Appendix A. Singlet and triplet recoupling of two-body GUGA coefficients, and exchange integrals from the CSF energies of a d³ centre

A.1 Conventions

The orbitals i, j, k, l are real and orthonormal, and spins are in units of ħ. The generators of the unitary group are E_ij = Σ_σ a†_iσ a_jσ, and the two-body operators are

e_ij,kl = E_ij E_kl − δ_jk E_il = Σ_στ a†_iσ a†_kτ a_lτ a_jσ.

With integrals in charge-cloud order the Hamiltonian is

H = Σ_ij h_ij E_ij + ½ Σ_ijkl (ij|kl) e_ij,kl.

The Coulomb and exchange integrals are J_ij = (ii|jj) and K_ij = (ij|ji). A configuration state function (CSF) is built by adding orbital levels in a stated order. Its walk is the list of level occupations together with the total spins S_k reached after each level k. Clebsch–Gordan coefficients fix the phases, with the spin of the lower levels as the first coupled spin.

A.2 Two terms in the overlap range

Let E_ij be a raising and E_kl a lowering generator. The indices i and l lie below the overlap range, j and k above it; i = l and j = k are allowed. Their matrix product runs over all intermediate walks m″:

Σ_m″ ⟨m′|E_ij|m″⟩⟨m″|E_kl|m⟩ = ⟨m′|e_ij,kl|m⟩ + δ_jk ⟨m′|E_il|m⟩.

Since k ≠ l, the operators a†_kτ and a_lτ anticommute, so

e_ij,kl = −Σ_στ (a†_iσ a_lτ)(a†_kτ a_jσ).

The first bracket acts on the bottom levels and the second on the top levels. The completeness relation of the Pauli matrices σ,

δ_σσ′ δ_ττ′ = ½ δ_στ δ_τ′σ′ + ½ σ_στ · σ_τ′σ′,

couples the two spin indices within each bracket. With the triplet operator T_il = ½ Σ_στ a†_iσ σ_στ a_lτ this gives

e_ij,kl = −½ E_il E_kj − 2 T_il · T_kj.   (A1)

The first term carries spin rank X = 0 through the overlap range, and the second carries X = 1.

A level k inside the range is a spectator. Define reduced elements by ⟨S′M′|T_q|SM⟩ = ⟨SM; Xq|S′M′⟩ ⟨S′‖T‖S⟩. By the Wigner–Eckart theorem, a singly occupied spectator multiplies the reduced element of the bottom operator by

f_X = (−1)^(S′_k−1 + ½ + S_k + X) √[(2S′_k−1 + 1)(2S_k + 1)] {S′_k−1 S′_k ½; S_k S_k−1 X}.   (A2)

Here k−1 is the index of the preceding level, primes mark the bra walk, and the braces hold a 6j symbol whose rows are separated by the semicolon. A spectator with occupation 0 or 2 leaves the spins unchanged and has the factor 1. For X = 0 the bra and ket spins coincide throughout the range, and f_0 = 1. The matrix element of e_ij,kl has thus become a sum of two products, one for X = 0 and one for X = 1. Each consists of a bottom element, the factors f_X and a top element.

A.3 The diagonal

Set l = i and k = j, with i ≠ j. Then T_ii is the spin s_i of orbital i, and (A1) becomes

e_ij,ji = −½ n_i n_j − 2 s_i · s_j.   (A3)

The corresponding sum over walks is Σ_m″ |⟨m″|E_ji|m⟩|² = n_i − ½ n_i n_j − 2⟨s_i · s_j⟩.

In a diagonal element of H, the terms that change orbital occupations vanish. Each pair i < j occurs twice in the exchange sum, which cancels the prefactor ½. Hence

E = E₀ − Σ_i<j K_ij (½ n_i n_j + 2⟨s_i · s_j⟩),   (A4)

where E₀ contains the h and J terms and depends on the occupations alone.

An empty or doubly occupied orbital has zero spin. Number the remaining v open shells p = 1 … v in coupling order, with spin S_p after shell p and S_0 = 0. Within a multiplet of spin S_p > 0, the projection theorem replaces the vector s_p by A_p S_p, where the second factor is the total spin vector. It likewise replaces the preceding total spin vector by B_p times the new one. From the squares of the spin vectors, with S the spin after the shell:

step up, S = S_p−1 + ½: A = 1/(2S), B = (2S − 1)/(2S);
step down, S = S_p−1 − ½: A = −1/[2(S + 1)], B = (2S + 3)/[2(S + 1)].

At the last shell q of the pair, the scalar product of the preceding spin vector with s_q has the value C_q. With S = S_q−1, C_q = S/2 for a step up and C_q = −(S + 1)/2 for a step down. Therefore

⟨s_p · s_q⟩ = A_p B_p+1 … B_q−1 C_q for p < q.   (A5)

If an intermediate spin S_r with p ≤ r < q is zero, the product is zero, because a vector operator has no diagonal element in a singlet. Shells above q leave the value unchanged, because s_p · s_q is a scalar.

The spin after shell q is the sum of the previous spin and s_q. Summation over p therefore gives Σ_p<q ⟨s_p · s_q⟩ = C_q = ½[S_q(S_q + 1) − S_q−1(S_q−1 + 1) − ¾]. Summation over q telescopes to

Σ_p<q ⟨s_p · s_q⟩ = ½[S(S + 1) − 3v/4],   (A6)

with S now the total spin of the CSF.

A.4 Three open shells at a d³ centre

A Cr³⁺ centre in Al₂O₃ is represented by a model with three electrons in three singly occupied d-like orbitals. Orbitals 1 and 2 form a real e pair about a threefold axis, and orbital 3 is of a type. The three exchange integrals are left free, so that the data can test this symmetry.

In coupling order A, which is 1, 2, 3, there are three CSFs. The quartet Q has the spins ½, 1, 3/2. The doublet D0 has ½, 0, ½, and the doublet D1 has ½, 1, ½. Equation (A5) gives:

Q: ⟨s₁·s₂⟩ = ⟨s₁·s₃⟩ = ⟨s₂·s₃⟩ = ¼;
D0: ⟨s₁·s₂⟩ = −¾, ⟨s₁·s₃⟩ = ⟨s₂·s₃⟩ = 0;
D1: ⟨s₁·s₂⟩ = ¼, ⟨s₁·s₃⟩ = ⟨s₂·s₃⟩ = −½.

The sums are ¾ for Q and −¾ for each doublet, as (A6) requires. Insertion into (A4) removes E₀ from the splittings above the quartet:

y₁ = E(D0) − E(Q) = 2K₁₂ + ½(K₁₃ + K₂₃),
y₂ = E(D1) − E(Q) = (3/2)(K₁₃ + K₂₃).

Order A thus determines K₁₂ and the sum K₁₃ + K₂₃, but leaves the difference K₁₃ − K₂₃ free. Order B, which is 1, 3, 2, supplies it. With orbitals 2 and 3 interchanged, its doublets D0′ and D1′ have the splittings

y₃ = E(D0′) − E(Q) = 2K₁₃ + ½(K₁₂ + K₂₃),
y₄ = E(D1′) − E(Q) = (3/2)(K₁₂ + K₂₃).

A.5 Problem and data

The following CSF splittings are made for the exercise, in the form in which a calculation would report them. Each is rounded to a step w = 0.01 eV.

Order A: y₁ = 1.78 eV, y₂ = 1.91 eV.
Order B: y₃ = 1.88 eV, y₄ = 1.82 eV.

Find K₁₂, K₁₃ and K₂₃ with their error bounds, and decide whether the data are compatible with the threefold axis.

A.6 Inversion

The two doublets of either order span the same spin space, so their mean energy is the same. The equations of A.4 confirm this: y₁ + y₂ = y₃ + y₄ = 2(K₁₂ + K₁₃ + K₂₃). Four data for three unknowns therefore obey one condition, whose violation is

r = y₁ + y₂ − y₃ − y₄ = -0.010 eV.

Least squares with equal weights projects the data onto r = 0. It subtracts r/4 from y₁ and y₂ and adds r/4 to y₃ and y₄. Solving the model equations with the adjusted data gives

K₁₂ = (5y₁ − 3y₂ + y₃ + y₄)/12,
K₁₃ = (y₁ + y₂ + 5y₃ − 3y₄)/12,
K₂₃ = (−3y₁ + 5y₂ − 3y₃ + 5y₄)/12.   (A7)

The adjustment |r|/4 = 0.0025 eV is smaller than w/2, so the fitted splittings agree with all four data within the rounding.

A.7 Propagation of the data errors

Let each datum have an error ε_a with |ε_a| ≤ w/2. A linear result Σ_a c_a y_a then has an error of at most (w/2) Σ_a |c_a|. From (A7) the bounds are 5w/12 for K₁₂ and K₁₃, and 2w/3 for K₂₃.

If the rounding errors are also taken as independent and uniformly distributed, each has the standard deviation u = w/√12 = 0.0029 eV. The sums of squared coefficients then give u/2 for K₁₂ and K₁₃, and √17 u/6 for K₂₃. The covariance of K₁₃ and K₂₃ is −7u²/36. Their difference consequently has the standard deviation √10 u/3, which exceeds that of either integral.

The first of two combinations decides the symmetry question, and the second tests whether all three integrals can be equal:

K₁₃ − K₂₃ = (y₁ − y₂ + 2y₃ − 2y₄)/3, with bound w;
½(K₁₃ + K₂₃) − K₁₂ = (y₂ − y₁)/2, with bound w/2.

In the second combination the contributions of order B cancel, so order A alone fixes it.

A.8 Solution

The inferred exchange integrals of the model, with their worst-case rounding bounds, are

K₁₂ = 0.5725 eV ± 0.0042 eV,
K₁₃ = 0.6358 eV ± 0.0042 eV,
K₂₃ = 0.6392 eV ± 0.0067 eV.

The mean doublet energy lies above the quartet by K₁₂ + K₁₃ + K₂₃ = (y₁ + y₂ + y₃ + y₄)/4 = 1.8475 eV. Its bound is w/2 = 0.0050 eV.

The difference K₁₃ − K₂₃ = -0.0033 eV is smaller in magnitude than its bound w. The data are therefore compatible with K₁₃ = K₂₃. A threefold axis requires this equality: the integrals (3m|3n), with m and n in the e pair, form a symmetric 2 × 2 matrix that commutes with a rotation by 120°, and such a matrix is a multiple of the unit matrix.

The second combination is ½(K₁₃ + K₂₃) − K₁₂ = 0.0650 eV, which exceeds its bound w/2. Equality of all three exchange integrals is thus excluded under the stated rounding premise.

The common value K = K₁₃ = K₂₃ that each splitting requires under threefold symmetry is plotted against K₁₂, with the data fixed at y₁ = 1.78 eV, y₂ = 1.91 eV, y₃ = 1.88 eV and y₄ = 1.82 eV. The four data lines nearly meet close to the fitted K₁₂, at a K above K₁₂. They cross the line of three equal integrals at clearly separated points, so no single exchange integral reproduces all four splittings.

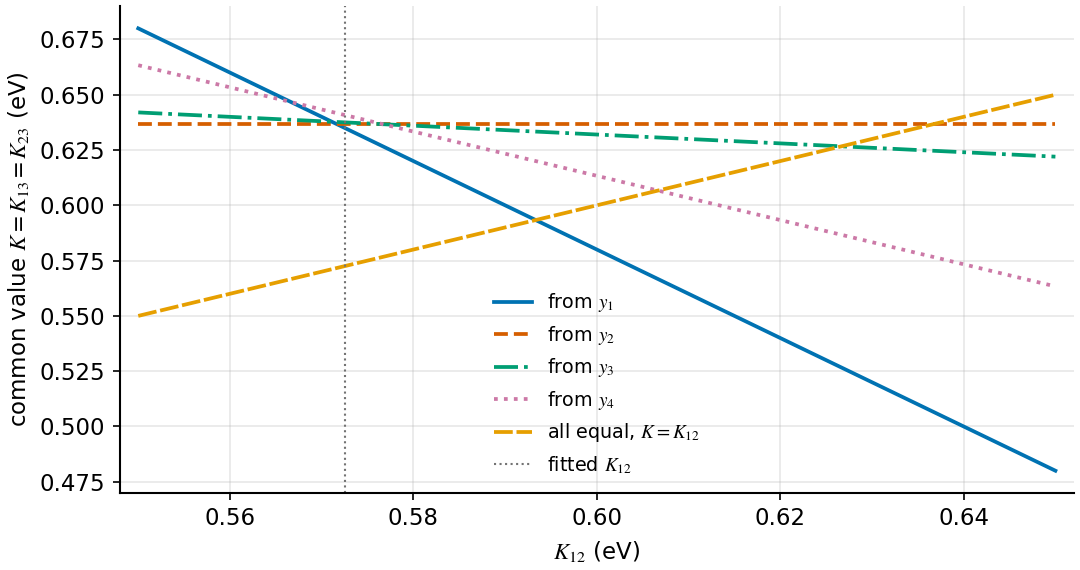

The coupling of the order-A doublets is ⟨D0|H|D1⟩ = (√3/2)(K₁₃ − K₂₃). It vanishes when the threefold symmetry is imposed. Within this configuration D0 and D1 are then eigenstates, and their splitting E(D1) − E(D0) = K₁₃ + K₂₃ − 2K₁₂ measures the inequality of the exchange integrals directly.